# Screening of a channel sheet between two metal gates

**Model.** An electron sheet of zero thickness lies in the plane $z=0$. Metal gates fill the regions beyond $z=\pm d$, and a uniform dielectric of permittivity $\kappa\varepsilon_0$ fills the space between them. The gates are held at fixed potentials.

**Conventions.**

- SI units are used, $e>0$ is the elementary charge, and an electron carries $-e$.
- All charges and potentials below are static deviations from the uniform state, taken to first order. The deviation of the potential therefore vanishes on both gates.
- A wave along the sheet varies as $\cos(qx)$ with $q>0$, and a subscript $q$ marks its amplitude.
- $\epsilon(q)$ is the dielectric function of the sheet. It is the ratio of the external to the total potential amplitude at $z=0$. The external potential includes the dielectric and the gates, but leaves out the charge induced in the sheet.

## Problem 1: a charge wave between the gates

The plane $z=0$ carries the surface charge $\sigma_q\cos(qx)$. Find the potential amplitude in that plane.

### Solution

Away from the plane the potential $\phi_q(z)\cos(qx)$ obeys Laplace's equation, so

$$\phi_q''(z)=q^2\phi_q(z).$$

The solution that is even in $z$, continuous at $z=0$ and zero at $z=\pm d$ is

$$\phi_q(z)=\phi_q(0)\,\frac{\sinh[q(d-|z|)]}{\sinh(qd)}.$$

Its slope just above the sheet is $-q\coth(qd)\,\phi_q(0)$, and just below the sheet it has the opposite sign. Gauss's law relates the jump in slope to the surface charge:

$$\kappa\varepsilon_0\left[\phi_q'(0^-)-\phi_q'(0^+)\right]=2\kappa\varepsilon_0\,q\coth(qd)\,\phi_q(0)=\sigma_q.$$

Hence

$$\phi_q(0)=G(q)\,\sigma_q,\qquad G(q)=\frac{\tanh(qd)}{2\kappa\varepsilon_0 q}.$$

When $d$ grows at fixed $q$, the hyperbolic tangent tends to 1 and $G$ tends to $1/(2\kappa\varepsilon_0 q)$. The profile then becomes $\phi_q(0)\,e^{-q|z|}$. This is the potential of a charge wave in an unbounded dielectric.

## Problem 2: the same factor from image charges

Derive $G(q)$ again by replacing the gates with image sheets.

### Solution

Place image sheets at $z=2jd$ for every nonzero integer $j$, with amplitude $(-1)^j\sigma_q$. The original sheet is the member $j=0$.

Reflection in the plane $z=d$ sends $2jd$ to $2(1-j)d$. The sheet found there has the sign $(-1)^{1-j}=-(-1)^j$. The whole set is thus odd under this reflection, and its potential vanishes at $z=d$. Reflection in $z=-d$ sends $j$ to $-1-j$ and gives the same conclusion. The images therefore satisfy both boundary conditions.

Each sheet contributes its unbounded potential, reduced at $z=0$ by $e^{-2|j|qd}$. The sum is

$$\phi_q(0)=\frac{\sigma_q}{2\kappa\varepsilon_0q}\left[1+2\sum_{j=1}^{\infty}(-1)^je^{-2jqd}\right].$$

For $qd>0$ the geometric series converges, and the bracket becomes

$$1-\frac{2e^{-2qd}}{1+e^{-2qd}}=\frac{1-e^{-2qd}}{1+e^{-2qd}}=\tanh(qd).$$

This reproduces $G(q)$. The nearest images, $j=\pm1$, have the opposite sign to the source, and the full sum lowers the potential because $\tanh(qd)<1$.

## Problem 3: how readily the sheet takes up electrons

Electrons occupy one parabolic, isotropic subband of mass $m$. The total degeneracy $g$ counts spins and valleys. Treat them as independent particles in equilibrium at temperature $T$, and find the thermodynamic density of states $D=(\partial n/\partial\mu)_T$ as a function of the sheet density $n$.

### Solution

Per unit area there are $gk^2/(4\pi)$ states with wave number below $k$. With $E=\hbar^2k^2/(2m)$ measured from the subband edge, this count is $D_0E$, where

$$D_0=\frac{gm}{2\pi\hbar^2}.$$

The density of states is therefore independent of energy above the edge. Filling the states with the Fermi function gives

$$n=\int_0^\infty\frac{D_0\,dE}{1+e^{(E-\mu)/k_BT}}=D_0k_BT\ln\left(1+e^{\mu/k_BT}\right).$$

Differentiate with respect to $\mu$:

$$D=\frac{D_0}{1+e^{-\mu/k_BT}}=D_0\left(1-\frac{1}{1+e^{\mu/k_BT}}\right).$$

The expression for $n$ states that $1+e^{\mu/k_BT}=e^{n/(D_0k_BT)}$, so

$$D=D_0\left[1-e^{-n/(D_0k_BT)}\right].$$

The quotient $n/(D_0k_BT)$ measures degeneracy. When it is large, $D$ tends to $D_0$. When it is small, expanding the exponential gives $D\to n/(k_BT)$.

## Problem 4: the dielectric function

An external potential of amplitude $\phi_q^{\rm ext}$ acts on the sheet. Assume that the total potential varies so slowly along the sheet that each small patch is in local equilibrium. Find $\epsilon(q)$.

### Solution

Let $\phi_q$ be the total amplitude at $z=0$. It shifts the subband edge by $-e\phi_q$. The electrochemical potential is uniform in equilibrium, so the local distance from the subband edge to it grows by $e\phi_q$. To first order the density changes by

$$\delta n_q=D\,e\phi_q.$$

The induced surface charge is

$$\delta\sigma_q=-e\,\delta n_q=-e^2D\phi_q.$$

This charge produces its own potential between the gates, given by Problem 1:

$$\phi_q=\phi_q^{\rm ext}+G(q)\,\delta\sigma_q=\phi_q^{\rm ext}-e^2D\,G(q)\,\phi_q.$$

Collecting the terms in $\phi_q$ gives $\phi_q^{\rm ext}=[1+e^2DG(q)]\phi_q$, and hence

$$\boxed{\;\epsilon(q)=1+\frac{e^2D}{2\kappa\varepsilon_0}\,\frac{\tanh(qd)}{q}\;}$$

The derivation did not use the position of the external charge. The same $\epsilon(q)$ therefore applies to charges in the sheet and to charges in the dielectric.

## Problem 5: long waves and the division of charge

Define the screening wave number

$$q_s=\frac{e^2D}{2\kappa\varepsilon_0}.$$

(a) Find the limit of $\epsilon(q)$ as $q\to0$, and show that $\epsilon(q)$ falls as $q$ rises.

(b) Express the limit through capacitances per area.

(c) A long-wave external charge lies in the plane of the sheet. Which part of the compensating charge sits in the sheet, and which part sits on the gates?

### Solution

**(a)** For small $qd$ the expansion $\tanh(qd)=qd-(qd)^3/3+\dots$ gives

$$\epsilon(q)=1+q_sd\left[1-\frac{(qd)^2}{3}+\dots\right],\qquad \epsilon(0)=1+q_sd=1+\frac{e^2Dd}{2\kappa\varepsilon_0}.$$

With $x=qd$, the slope follows from

$$\frac{d}{dx}\frac{\tanh x}{x}=\frac{2x-\sinh 2x}{2x^2\cosh^2x}.$$

For $x>0$ one has $\sinh2x>2x$, so the slope is negative. The value $\epsilon(0)$ is thus an upper bound.

Without gates, $d\to\infty$ at fixed $q$ gives $\epsilon(q)=1+q_s/q$, which diverges as $q\to0$. The gates make the limit finite because they hold the long-wave potential of a given charge at $\sigma_qd/(2\kappa\varepsilon_0)$.

**(b)** Each gate forms a capacitance per area $\kappa\varepsilon_0/d$ with the sheet. The two act in parallel, so $C_g=2\kappa\varepsilon_0/d$. The sheet itself has the quantum capacitance $C_Q=e^2D$. Then

$$\epsilon(0)=1+\frac{C_Q}{C_g}.$$

**(c)** For an external charge $\sigma_q$ in the plane, the total potential is $\sigma_qd/[2\kappa\varepsilon_0\,\epsilon(0)]$. The sheet responds with

$$\delta\sigma_q=-e^2D\,\frac{\sigma_qd}{2\kappa\varepsilon_0\,\epsilon(0)}=-\sigma_q\,\frac{q_sd}{1+q_sd}.$$

The charge left in the plane is $\sigma_q/(1+q_sd)$. In the long-wave limit the gates carry its opposite. The gates thus supply the fraction $1/\epsilon(0)$ of the compensating charge, and the sheet supplies $1-1/\epsilon(0)$. The shares are equal at $q_sd=1$.

## Problem 6: a charged defect in the dielectric

A point charge $Ze$ sits at height $h$ above the sheet, with $0\le h<d$. Find the Fourier amplitude of the screened potential in the sheet. Compare it with the amplitude for the same sheet without gates.

### Solution

In the plane $z=h$ the point charge has the two-dimensional Fourier amplitude $Ze$ at every $q$. First solve for the potential without the sheet's response. Below the charge the solution that vanishes at $z=-d$ is proportional to $\sinh[q(d+z)]$. Above the charge the solution that vanishes at $z=d$ is proportional to $\sinh[q(d-z)]$. Continuity and Gauss's law at $z=h$ fix the lower part:

$$\phi_q^{\rm ext}(z)=Ze\,\frac{\sinh[q(d+z)]\,\sinh[q(d-h)]}{\kappa\varepsilon_0\,q\,\sinh(2qd)},\qquad z\le h.$$

At $z=0$, the identity $\sinh(2qd)=2\sinh(qd)\cosh(qd)$ reduces this to

$$\phi_q^{\rm ext}(0)=Ze\,\frac{\sinh[q(d-h)]}{2\kappa\varepsilon_0\,q\cosh(qd)}.$$

Division by $\epsilon(q)$ yields the screened amplitude

$$\phi_q(0)=\frac{Ze}{2\kappa\varepsilon_0}\,\frac{\sinh[q(d-h)]}{q\cosh(qd)+q_s\sinh(qd)}.$$

As $d\to\infty$ it becomes $Ze\,e^{-qh}/[2\kappa\varepsilon_0(q+q_s)]$. The ratio of the amplitude with gates to the amplitude without them is

$$r_h(q)=\frac{(q+q_s)\,e^{qh}\sinh[q(d-h)]}{q\cosh(qd)+q_s\sinh(qd)},\qquad r_h(0)=\frac{q_s(d-h)}{1+q_sd}.$$

To bound it, write $e^{qh}\sinh[q(d-h)]=\tfrac12\left[e^{qd}-e^{-q(d-2h)}\right]$. This is at most $\sinh(qd)$ when $h\ge0$. Since $\cosh(qd)>\sinh(qd)$, it follows that $r_h(q)<1$.

The gates lower $\epsilon(q)$, yet they also lower the screened potential. The reason is that they reduce the external potential by a larger factor than they reduce $\epsilon(q)$. In the Born approximation the probability of scattering with wave-number transfer $q$ is proportional to $|\phi_q(0)|^2$. For a fixed charge and a fixed $D$, the gates multiply it by $r_h^2(q)$.

## Problem 7: a degenerate germanium sheet at 77 K

Apply the results to a model germanium sheet with these inputs:

- The temperature is 77 K, and the sheet density is 2 × 10¹² cm$^{-2}$.
- Each gate is 10 nm from the sheet.
- The dielectric constant between the gates is that of germanium, $\kappa=$ 16.2 (300 K, compiled by Ioffe Institute). The model assumes the same value at the sheet's temperature.
- The assumed in-plane mass is 0.1 $m_e$, and the assumed degeneracy is $g=$ 2, from two spins and one valley.

(a) Check the degeneracy and find $D$.

(b) Find $q_s$, $\epsilon(0)$ and the division of the compensating charge.

(c) Tabulate $\epsilon(q)$ and the scattering factor $r_h^2(q)$ for a charge in the sheet and for one at $h=$ 5 nm.

### Solution

**(a)** The constant density of states is $D_0=$ 4.18 × 10¹³ eV$^{-1}$ cm$^{-2}$. The energy $n/D_0$ is 47.9 meV, while $k_BT$ is 6.64 meV. Their quotient is 7.22, which exceeds 5, so the sheet is degenerate.

By Problem 3, $D$ lies below $D_0$ by the fraction $e^{-n/(D_0k_BT)}$, or 0.0735 percent. This gives $D=$ 4.17 × 10¹³ eV$^{-1}$ cm$^{-2}$.

**(b)** The screening wave number is $q_s=$ 0.233 nm$^{-1}$. The long-wave dielectric function is

$\epsilon(0)=1+q_sd=$ 3.33.

For a long-wave charge in the plane, the gates supply 30.0 percent of the compensating charge and the sheet supplies 70.0 percent. Equal shares would require a spacing $d=1/q_s=$ 4.29 nm, which is smaller than the chosen spacing.

**(c)** Setting the zero-temperature state count equal to the density, $n=gk_F^2/(4\pi)$, gives the Fermi wave number

$k_F=\sqrt{4\pi n/g}=$ 0.354 nm$^{-1}$.

The chosen values of $q$ lie below $k_F/3$. The model applies the local response of Problem 4 to them.

| $q$ (nm$^{-1}$) | $\epsilon(q)$ with gates | $\epsilon(q)$ without gates | $r_0^2$, charge in sheet | $r_h^2$, charge at height $h$ |
|---|---|---|---|---|
| $\to0$ | 3.33 | diverges | 0.490 | 0.122 |
| 0.01 | 3.32 | 24.3 | 0.532 | 0.147 |
| 0.03 | 3.26 | 8.77 | 0.613 | 0.202 |
| 0.1 | 2.78 | 3.33 | 0.836 | 0.447 |

In each row the gated sheet has the smaller $\epsilon(q)$, and both scattering factors are below 1. The factor is smaller for the charge in the dielectric, because that charge is nearer to one gate and $e^{qh}\sinh[q(d-h)]$ falls as $h$ grows.

The wave number $q$ is varied in the plot of $\epsilon(q)$ with and without gates, at fixed temperature 77 K, sheet density 2 × 10¹² cm$^{-2}$ and, for the gated sheet, spacing $d=$ 10 nm. Toward long waves the curve with gates levels off at $\epsilon(0)=$ 3.33, while the curve without gates keeps rising. Toward larger $q$ the two curves approach each other.

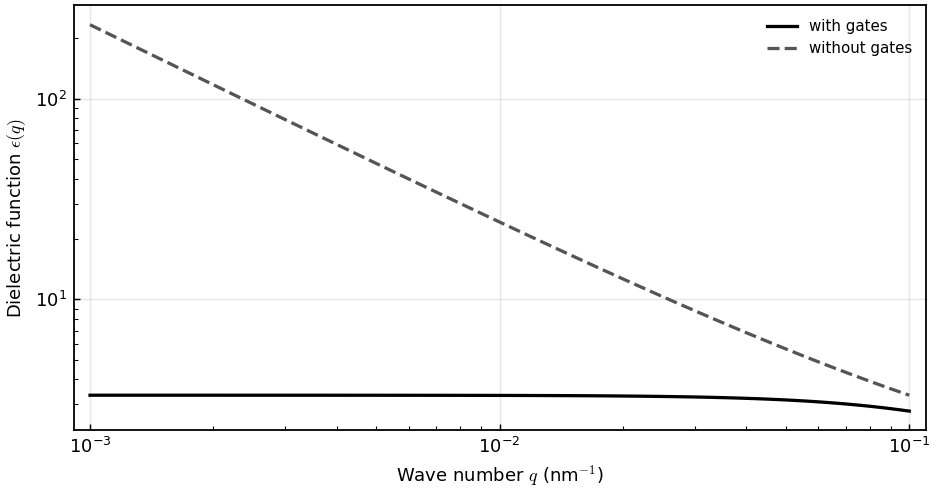

For this model sheet, the two gates replace the divergent long-wave screening by the finite value $\epsilon(0)=$ 3.33, and they weaken scattering by fixed charges at every $q$ in the table.